## Time integral and collision vertices in a step model

### Conventions and general statement

An ion of mass $M_1$ and kinetic energy $E_0$ meets a free atom of mass $M_2$ at rest. The motion is non-relativistic and elastic, and the potential $V(r)\ge 0$ is repulsive and vanishes beyond a finite distance. The origin is the atom's initial site. The ion arrives along $+x$ on the line $y=p>0$ with speed $v_0$. Its perpendicular foot is the point $(0,p)$. With $A=M_2/M_1$, the energy of relative motion is $E_r=AE_0/(1+A)$. The closest separation is $R$, and the centre-of-mass deflection $\theta$ lies between $0$ and $\pi$.

The time integral, which has the dimension of length, is

$$\tau=\sqrt{R^2-p^2}-\int_R^\infty\left\{\left[1-\frac{V(r)}{E_r}-\frac{p^2}{r^2}\right]^{-1/2}-\left[1-\frac{p^2}{r^2}\right]^{-1/2}\right\}dr .$$

Let $t=0$ at closest approach. Integrating the radial speed gives $\sqrt{r^2-p^2}=v_0|t|+\tau$ outside the range of $V$. The ion's position relative to the atom is therefore

$$\mathbf r_{\rm in}=(v_0t-\tau,\;p),\qquad \mathbf r_{\rm out}=(v_0t+\tau)(\cos\theta,\sin\theta)+p(-\sin\theta,\cos\theta).$$

Since the atom starts at the origin, the centre of mass is at $\mathbf X=(v_0t-\tau,\,p)/(1+A)$ throughout. The outgoing asymptotes are $\mathbf X+A\mathbf r_{\rm out}/(1+A)$ for the ion and $\mathbf X-\mathbf r_{\rm out}/(1+A)$ for the atom. Extrapolated in time, they cross $y=p$ and $y=0$, respectively, at the same value $v_0t=p\tan(\theta/2)-\tau$. There $\mathbf r_{\rm out}=(-p\tan(\theta/2),\,p)$. The ion's vertex is thus at $x=-x_1$ and the recoil's at $x=x_2$, with

$$x_1=\frac{2\tau+(A-1)\,p\tan(\theta/2)}{1+A},\qquad x_2=p\tan(\theta/2)-x_1 .$$

Positive $x_1$ means that the ion's asymptotes cross before the foot; positive $x_2$ means that the recoil's vertex is displaced from the origin along the incoming direction.

### Smallest model: one potential step

Take $V=V_0$ for $r<a$ and $V=0$ for $r>a$, with $0<V_0<E_r$. Inside the step the relative speed is $nv_0$, where $n=\sqrt{1-V_0/E_r}$. For $p<na$ the relative path consists of three straight segments. Angular momentum conservation gives $R=p/n$, and the two equal deflections at the boundary add up to

$$\theta=2\left[\arcsin\frac{p}{na}-\arcsin\frac{p}{a}\right].$$

Define $s=\sqrt{a^2-p^2}$ and $h=\sqrt{a^2-R^2}$. The ion enters at $(-s,p)$ while the atom is still at the origin. The inner chord has length $2h$ and direction $\theta/2$, and its transit takes the time $2h/(nv_0)$. Adding the centre-of-mass motion gives the laboratory displacements during transit:

$$\mathbf d_1=\frac{2h}{1+A}\left(\frac1n+A\cos\frac\theta2,\;A\sin\frac\theta2\right),\qquad
\mathbf d_2=\frac{2h}{1+A}\left(\frac1n-\cos\frac\theta2,\;-\sin\frac\theta2\right).$$

Afterwards the ion moves along $(1+A\cos\theta,\;A\sin\theta)$ and the atom along $(\sin(\theta/2),\,-\cos(\theta/2))$. Extending these lines back to $y=p$ and $y=0$ yields

$$x_1=s-\frac{h}{1+A}\left[\frac2n+\frac{A-1}{\cos(\theta/2)}\right],\qquad
x_2=\frac{2h}{1+A}\left[\frac1n-\frac1{\cos(\theta/2)}\right].$$

This solution uses the segments alone, without the time integral.

### Comparison with the general statement

For the step, the first term of the integrand contributes $h/n$ between $R$ and $a$, and the second contributes $s-\sqrt{R^2-p^2}$. Beyond $a$ the two terms cancel. Hence

$$\tau=s-\frac hn,\qquad p\tan\frac\theta2=s-\frac{h}{\cos(\theta/2)},$$

where the second relation follows from the expression for $\theta$. Inserting both into the general formulas reproduces the segment results for every $A>0$.

### Equal masses at 100 eV

Two silicon atoms of the same isotope have $A=1$, so $E_r=$ 50 eV. The interaction is a model with assumed step height $V_0=$ 30 eV and assumed radius $a=$ 0.1 nm; the lengths below belong to this model. For $p=$ 0.05 nm, the deflection is $\theta=$ 44.5°. In the last column the integral for $\tau$ is evaluated numerically after the substitution $r=R+u^2$.

| Length (nm) | Straight segments | General statement |
|---|---:|---:|
| $\tau$ | −0.0102 | −0.0102 |
| $x_1$ | −0.0102 | −0.0102 |
| $x_2$ | 0.0307 | 0.0307 |

For equal masses $x_1=\tau$. Here it is negative, so the ion's asymptotes meet beyond the foot. The slow passage through the step makes $h/n$ larger than $s$.

The ion's $x_1$ is compared with the recoil's $x_2$ as $p$ varies, for equal masses with $E_0=$ 100 eV, $V_0=$ 30 eV and $a=$ 0.1 nm held fixed. With increasing $p$, $x_1$ rises and changes sign at $p=$ 0.0535 nm, where the ion's vertex passes from beyond the foot to before it. Over the same range $x_2$ falls but stays positive.

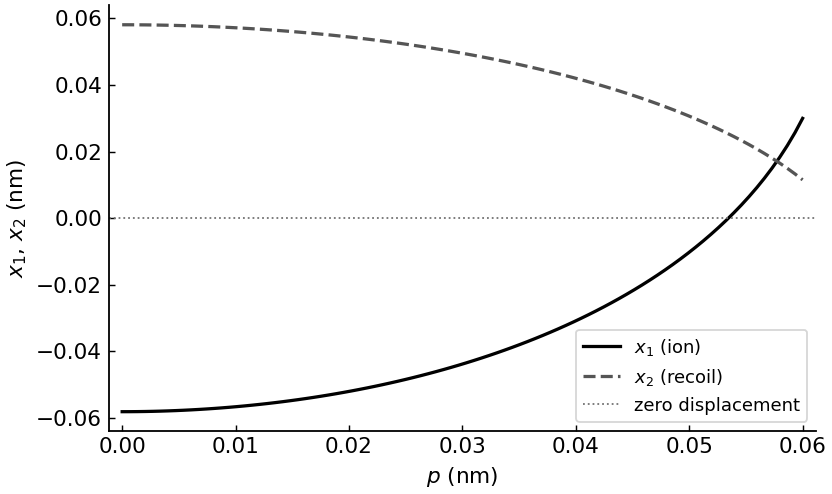

The atom leaves the step region at $(x,y)=$ (0.0401, −0.0232) nm, having moved there in a straight line from the origin. Its path therefore does not pass through $(x_2,0)$: the recoil vertex is the backward extension of the final straight path.